# Phase-error tolerance of a voltage-driven half-turn: the equator is the wrong boundary

A voltage pulse that cancels the perpendicular anisotropy of a free layer lets the magnetization precess about an in-plane bias field. A pulse that lasts half a turn writes the opposite state, and jitter in the pulse duration makes the rotation miss that half-turn. The tolerated phase error and the resulting write error rate are calculated here for a half-turn of 1 ns and an rms jitter of 50 ps. The first attempt, in Section 2, is **wrong**; the sections after it expose the fault and mend it.

## 1. Model and conventions

The free layer is a model macrospin with unit magnetization $\mathbf m$, saturation magnetization $M_s$ and Gilbert damping $\alpha>0$. The film normal is $z$, and the equator is the circle $m_z=0$. The premises are these:

- At zero voltage the layer has an effective perpendicular anisotropy field $H_{k0}$, shape anisotropy included, and no anisotropy within the plane.
- A static field $H$ points along $+x$ before, during and after the pulse. The ratio $h=H/H_{k0}$ satisfies $0<h<1$.
- The pulse is rectangular and cancels the anisotropy fully. The anisotropy field is $kH_{k0}$, with $k=0$ during the pulse and $k=1$ outside it.
- There is no thermal field and no current-induced torque. The layer starts at rest in its upper state and is read after relaxation is complete.
- The pulse duration is Gaussian with standard deviation $\sigma_t$, centred on the half-turn time $t_\pi$. A negative duration counts as a failed write.

In SI units, the energy density divided by $\mu_0M_sH_{k0}$ and the effective field divided by $H_{k0}$ are

$$\varepsilon=-\tfrac12 k\,m_z^2-h\,m_x,\qquad \mathbf b=-\frac{\partial\varepsilon}{\partial\mathbf m}=(h,\,0,\,k\,m_z).\tag{1}$$

With the gyromagnetic ratio $\gamma$ taken positive and the reduced time $\tau=\gamma\mu_0H_{k0}t/(1+\alpha^2)$, the Landau–Lifshitz–Gilbert equation reads

$$\frac{d\mathbf m}{d\tau}=-\mathbf m\times\mathbf b-\alpha\,\mathbf m\times(\mathbf m\times\mathbf b).\tag{2}$$

Its undamped part has the components

$$\frac{dm_x}{d\tau}=-k\,m_ym_z,\qquad \frac{dm_y}{d\tau}=(k\,m_x-h)\,m_z,\qquad \frac{dm_z}{d\tau}=h\,m_y.\tag{3}$$

A state is stationary when $\mathbf m\times\mathbf b=0$. For $k=1$ this requires $m_y=0$ together with $m_x=h$ or $m_z=0$, which gives four points. Two are the stored states $(h,0,\pm\sqrt{1-h^2})$, with $\varepsilon=-(1+h^2)/2$. The other two are $+\hat{\mathbf x}$, with $\varepsilon=-h$, and $-\hat{\mathbf x}$, with $\varepsilon=+h$. The write starts from the upper stored state, and its target is the lower one.

During the pulse the field is $h\hat{\mathbf x}$, and Eq. (2) is solved by

$$\mathbf m=(p,\,-\rho\sin\phi,\,\rho\cos\phi),\qquad \phi=h\tau,\qquad p=\tanh(\operatorname{artanh}h+\alpha\phi),\qquad \rho=\sqrt{1-p^2}.\tag{4}$$

The phase $\phi$ grows uniformly and reaches $\pi$ at $t_\pi=\pi(1+\alpha^2)/(\gamma\mu_0H)$. A pulse of duration $t_p$ ends at $\phi=\pi+\delta$, where $\delta=\pi(t_p-t_\pi)/t_\pi$ is the phase error, positive for a pulse that is too long. It leaves the layer at

$$\mathbf m=(p,\;\rho\sin\delta,\;-\rho\cos\delta).\tag{5}$$

The phase error is Gaussian with zero mean and standard deviation $s=\pi\sigma_t/t_\pi$. Its two tails beyond an angle $d$ together carry the probability

$$\Pr(|\delta|\ge d)=\frac{2}{\sqrt{2\pi}\,s}\int_d^\infty e^{-\delta^2/2s^2}\,d\delta=\operatorname{erfc}\!\left(\frac{d}{\sqrt2\,s}\right).\tag{6}$$

The given timing makes $s$ equal to 0.157 rad, or 9°. For the model layer we assume a field ratio $h$ of 0.2 and a $g$ factor of 2, with $\gamma=g\mu_B/\hbar$. In the limit of weak damping, $\mu_0H$ is then 17.9 mT and $\mu_0H_{k0}$ is 89.3 mT. The write error rate $P$ is the probability that one pulse fails to leave the layer in the target state, and the design is to meet a specification $P_{\rm spec}$ of 1 × 10⁻¹².

## 2. The wrong attempt

**This argument contains a false line, and its conclusions are wrong.**

**Line 1.** By Eq. (5), the pulse ends with $m_z=-\rho\cos\delta$.

**Line 2.** The two stored states are mirror images in the equator, so the equator divides their basins of attraction. Any state with $m_z<0$ relaxes to the target.

**Line 3.** The write therefore succeeds whenever $|\delta|<\pi/2$. The tolerance is a quarter turn, and the pulse may be too long or too short by $t_\pi/2$, which is 500 ps.

**Line 4.** This margin is 10 standard deviations, and Eq. (6) gives

$$P\le P_{\rm wrong}=\operatorname{erfc}\!\left(\frac{\pi}{2\sqrt2\,s}\right)\qquad\text{(wrong)}.\tag{7}$$

The value of $P_{\rm wrong}$ is 1.52 × 10⁻²³, far below the specification. The specification itself calls for a margin of $z_*$ standard deviations, where $\operatorname{erfc}(z_*/\sqrt2)=P_{\rm spec}$, so that $z_*$ is 7.13. The attempt concludes, wrongly, that the jitter could be relaxed to $t_\pi/(2z_*)$, or 70.1 ps.

## 3. The symptom

The tolerance in Line 3 contains no $h$. It stays at a quarter turn even as $h\to1$, where the two stored states merge at $+\hat{\mathbf x}$. This calls for a test of the boundary from which it came.

All points of one trajectory share the same final state, so no trajectory can pass from one basin into the other. On the equator the $z$ component of the damping term in Eq. (2) vanishes, and for any $\alpha$

$$\left.\frac{dm_z}{d\tau}\right|_{m_z=0}=h\,m_y.\tag{8}$$

This rate is nonzero everywhere on the equator except at $\pm\hat{\mathbf x}$. **The magnetization can cross the supposed boundary after the pulse has ended.**

For a concrete case, take a pulse that is too long by $t_\pi/3$, or 333 ps, which Line 3 accepts. Without damping $p=h$, and Eq. (5) with $\delta=\pi/3$ gives an $m_z$ of −0.490 and a positive $m_y$. Once the anisotropy has returned, the energy $\varepsilon$ is −0.160. The undamped motion conserves this energy, so Eq. (1) and $|\mathbf m|=1$ fix the orbit:

$$m_x=-\frac{\varepsilon+m_z^2/2}{h},\qquad m_y^2=1-m_z^2-\frac{(\varepsilon+m_z^2/2)^2}{h^2}.\tag{9}$$

The expression for $m_y^2$ is concave in $m_z^2$. It is positive at the starting point and also at $m_z=0$, where it equals 0.360, so it is positive in between. Thus $m_y$ keeps its sign, and by Eq. (3) $m_z$ rises until it reaches the equator. The time this takes is

$$t_{\rm eq}=\frac{t_\pi}{\pi}\int_{m_z(\text{start})}^{0}\frac{dm_z}{m_y},$$

which is 219 ps. The crossing occurs at a nonzero rate, so it persists for sufficiently small positive damping. Line 2 assigns this trajectory to the target before the crossing and to the initial state after it, which is a contradiction.

## 4. The faulty line

The fault is in **Line 2**. The reflection $m_z\to-m_z$ leaves the energy unchanged, but it reverses the sense of the precession in Eq. (3), so it is no symmetry of the motion. The operation that does preserve Eq. (2) is the half-turn about $x$,

$$(m_x,m_y,m_z)\to(m_x,-m_y,-m_z).\tag{10}$$

It exchanges the two basins, but it does not require their boundary to lie on the equator.

Equation (8) shows that the equator would be impassable for $h=0$. The write needs $h>0$, because the bias field drives the half-turn, and that field keeps acting after the pulse. As Section 5 shows, it is sufficient for success that the magnetization is in the lower hemisphere and lacks the energy to leave it.

## 5. The mended derivation

**Step 1: the energy cannot rise.** After the pulse $k=1$ is constant. Taking the scalar product of Eq. (2) with $-\mathbf b$ gives

$$\frac{d\varepsilon}{d\tau}=-\alpha\,|\mathbf m\times\mathbf b|^2\le0.\tag{11}$$

**Step 2: the equator has a lowest point.** On the equator $\varepsilon=-h\,m_x\ge-h$, with equality at $+\hat{\mathbf x}$. To second order around that point,

$$\varepsilon=-h+\tfrac12h\,m_y^2-\tfrac12(1-h)\,m_z^2,$$

so it is a saddle. By Eq. (11), a state whose energy is below the saddle value $-h$ can never reach the equator.

**Step 3: such a state ends at the target.** For $\alpha>0$ the energy falls strictly except at the four stationary points. The sphere is compact, so by LaSalle's invariance principle every trajectory tends to one of them. The target is the only one with both $m_z<0$ and $\varepsilon<-h$. The replacement for Line 2 is therefore:

> A state with $m_z<0$ **and** $\varepsilon<-h$ relaxes to the target.

**Step 4: the energy left by the pulse.** The magnetization is continuous when the anisotropy returns. Inserting Eq. (5) into Eq. (1) with $k=1$ gives

$$\varepsilon+h=h(1-p)-\tfrac12(1-p^2)\cos^2\delta=(1-p)\left[h-\tfrac12(1+p)\cos^2\delta\right].\tag{12}$$

Since $p<1$, the energy is below the saddle if and only if $\cos^2\delta>2h/(1+p)$. In the limit of weak damping $p\to h$, and the condition becomes

$$\cos^2\delta>\frac{2h}{1+h},\qquad\text{that is,}\qquad \sin^2\delta<\frac{1-h}{1+h}.\tag{13}$$

At finite damping Eq. (4) gives $p\ge h$, which lowers the threshold $2h/(1+p)$. Condition (13) thus remains sufficient for every $\alpha>0$.

**Step 5: the correct branch.** Condition (13) also holds near $\delta=\pm\pi$. There $m_z>0$, and the layer is trapped in its initial state. The requirement $m_z<0$ selects the branch around $\delta=0$, so the write surely succeeds for

$$\boxed{\;|\delta|<\delta_c,\qquad \delta_c=\arcsin\sqrt{\frac{1-h}{1+h}}\;}\tag{14}$$

with $\delta_c$ acute. The guaranteed timing window is $\pm t_\pi\delta_c/\pi$. The angle $\delta_c$ tends to $\pi/2$ as $h\to0$ and to zero as $h\to1$, so the missing dependence on $h$ is restored.

For weak damping, a pulse that ends at the limiting angle leaves $|m_z|=\sqrt{2h(1-h)}$. In the model layer this is 0.566, against 0.980 at rest, so the guarantee ends while the magnetization is still at a finite distance from the equator.

**Step 6: the error rate.** Every failed write has $|\delta|\ge\delta_c$, and Eq. (6) gives

$$\boxed{\;P\le P_{\rm bound}=\operatorname{erfc}\!\left(\frac{\delta_c}{\sqrt2\,s}\right)\;}\tag{15}$$

This holds under the premises of Section 1 for every $\alpha>0$. It is an upper bound because a state that starts above the saddle energy may still end at the target.

## 6. How much of the tail fails

A larger upper bound does not by itself disprove Eq. (7). For that we need the fraction of the tail that fails, which can be found in the limit $\alpha\to0$ at fixed $h$ and $s$. In this limit the pulse leaves the energy

$$\varepsilon_0(\delta)=-h^2-\tfrac12(1-h^2)\cos^2\delta,$$

which lies above $-h$ and does not exceed $-h^2$ for $\delta_c<|\delta|<\pi-\delta_c$.

At such an energy, $m_y^2$ in Eq. (9) is positive at $m_z=0$ and has one positive root in $m_z^2$. The undamped orbit is therefore a single closed curve that crosses the equator twice per revolution. The symmetry (10) maps its lower half onto its upper half. To first order in $\alpha$, Eq. (11) then assigns the same energy loss $\alpha W$ to either half, where

$$W(\varepsilon)=\int_{\text{half orbit}}|\mathbf m\times\mathbf b|^2\,d\tau.$$

The energy drops by $\alpha W$ from one crossing to the next, and the crossings stop once it is below $-h$. Raising the starting energy by $\alpha W$ adds one crossing and reverses the outcome of the write. Beyond $\delta_c$ the phase axis is thus divided into bands that alternately succeed and fail, with widths

$$\Delta\delta=\frac{\alpha\,W}{|d\varepsilon_0/d\delta|}.\tag{16}$$

The loss before the first crossing and the difference $p-h$ are themselves of order $\alpha$. They shift the bands and leave the widths unchanged at this order.

As $\alpha\to0$ the bands become arbitrarily narrow and neighbouring bands become equally wide. The exceptions are the isolated points $\delta=\pm\pi/2$, where the slope vanishes, and these carry no probability. Half of the Gaussian weight between $\delta_c$ and $\pi-\delta_c$ therefore fails. Of the weight beyond $\pi-\delta_c$, some fraction between none and all fails. Adding the two parts gives

$$\lim_{\alpha\to0}P=\tfrac12P_{\rm bound}+r,\qquad |r|\le\tfrac12\operatorname{erfc}\!\left(\frac{\pi-\delta_c}{\sqrt2\,s}\right).\tag{17}$$

For the model layer $|r|$ is at most 2.5 × 10⁻⁴⁴, which is negligible against $P_{\rm bound}/2$.

The damping scale below which this averaging applies follows from the band width next to $\delta_c$. At the saddle energy, with $\lambda=\sqrt{h(1-h)}$, Eq. (3) has the solution

$$m_x=1-u,\qquad m_y=2(1-h)\operatorname{sech}\lambda\tau\,\tanh\lambda\tau,\qquad m_z=-2\lambda\operatorname{sech}\lambda\tau,$$

where $u=2(1-h)\operatorname{sech}^2\lambda\tau$. Along it, $|\mathbf m\times\mathbf b|^2=2h(1-h)u-h^2u^2$. The integrals of $\operatorname{sech}^2\lambda\tau$ and $\operatorname{sech}^4\lambda\tau$ over all $\tau$ are $2/\lambda$ and $4/(3\lambda)$, so

$$W(-h)=8\sqrt h\,(1-h)^{3/2}\left(1-\tfrac23h\right).$$

The slope of $\varepsilon_0$ at $\delta_c$ is $(1-h)\sqrt{2h(1-h)}$, and Eq. (16) becomes

$$\Delta\delta=4\sqrt2\,\alpha\left(1-\tfrac23h\right).$$

The logarithmic slope of the Gaussian density at $\delta_c$ defines a decay angle $s^2/\delta_c$. Averaging over the bands requires $\Delta\delta$ to be much smaller than this angle, which means

$$\alpha\ll\alpha_*=\frac{s^2}{4\sqrt2\,\delta_c\left(1-\tfrac23h\right)}.\tag{18}$$

For the model layer $\alpha_*$ is 0.0053. The value $P_{\rm bound}/2$ rests on condition (18), whereas the bound (15) does not.

## 7. The size of the error

The table compares the two treatments for the 1 ns half-turn with 50 ps of jitter, at the assumed field ratio of 0.2.

| Quantity | Equator rule (wrong) | Saddle-energy rule |
|---|---|---|
| Phase tolerance | 90° | 54.7° |
| Timing window | ±500 ps | ±304 ps |
| Margin in standard deviations | 10 | 6.08 |
| Upper bound on the error rate | 1.52 × 10⁻²³ | 1.19 × 10⁻⁹ |
| Jitter at which the bound equals the specification | 70.1 ps | 42.6 ps |

The equator rule overstates the guaranteed window by a factor of 1.64, and the Gaussian tail magnifies this. By Eq. (17), the error rate of the weakly damped model layer is 5.94 × 10⁻¹⁰. That is 3.9 × 10¹³ times the supposed upper bound, an error of 13.6 orders of magnitude.

The design verdict is reversed. The weakly damped layer misses the specification by a factor of 590, although the wrong attempt passes it. Relaxing the jitter to 70.1 ps, as that attempt allows, would raise the weak-damping error rate to 7.2 × 10⁻⁶.

The plot below shows the bound (15) and the wrong bound (7) against the jitter, for $t_\pi$ fixed at 1 ns and $h$ at 0.2. At the given 50 ps the two curves lie on opposite sides of the specification: $P_{\rm bound}$ reaches it at 42.6 ps, whereas $P_{\rm wrong}$ stays below it up to 70.1 ps. The gap widens as the jitter falls, so the equator rule is off by the most orders of magnitude where the lowest error rates are sought.

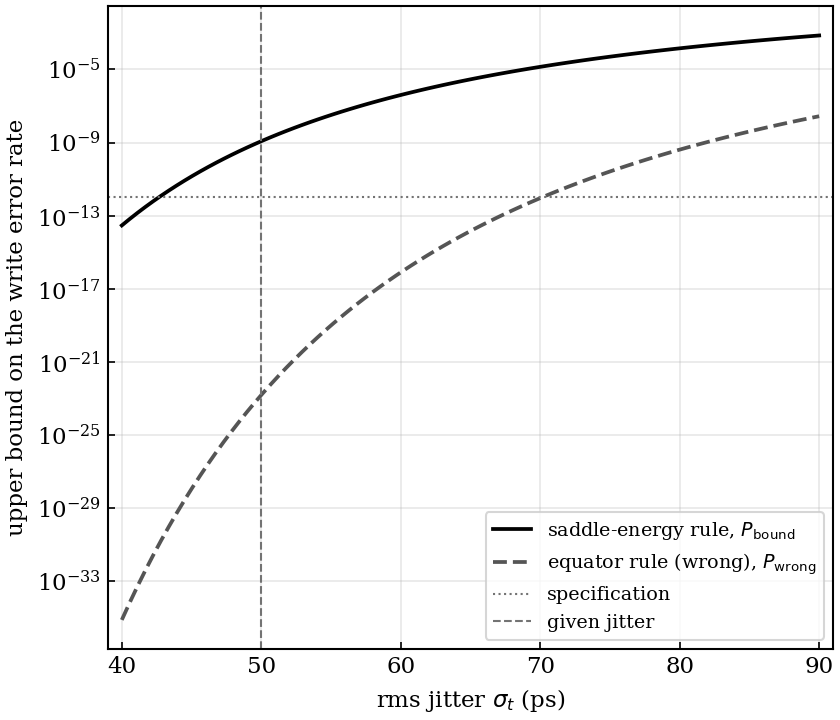

The size of the error depends on the field ratio. In the next table $t_\pi$ and $\sigma_t$ are fixed, so $H$ is fixed, and each assumed value of $h$ corresponds to a different anisotropy field, quoted for weak damping. The equator rule gives 1.52 × 10⁻²³ for every row.

| $h$ | $\mu_0H_{k0}$ (mT) | $\delta_c$ | Window (ps) | $P_{\rm bound}$ |
|---|---|---|---|---|
| 0.05 | 357 | 72.0° | ±400 | 1.22 × 10⁻¹⁵ |
| 0.1 | 179 | 64.8° | ±360 | 6.22 × 10⁻¹³ |
| 0.2 | 89.3 | 54.7° | ±304 | 1.19 × 10⁻⁹ |
| 0.4 | 44.7 | 40.9° | ±227 | 5.53 × 10⁻⁶ |

Equation (15) guarantees the specification when $\delta_c\ge z_*s$. Solving this for the jitter, or for the field ratio by means of Eq. (14), gives two equivalent design rules:

$$\sigma_t\le\frac{t_\pi\,\delta_c}{\pi z_*},\qquad\qquad h\le\frac{\cos^2(z_*s)}{1+\sin^2(z_*s)}\quad\text{with } z_*s<\frac{\pi}{2}.$$

At the assumed field ratio, the model layer is guaranteed to meet the specification if the jitter is reduced to 42.6 ps. If the jitter stays at 50 ps, the same guarantee is obtained by lowering $h$ to 0.105, which for weak damping and the same 1 ns half-turn means raising $\mu_0H_{k0}$ to 170 mT.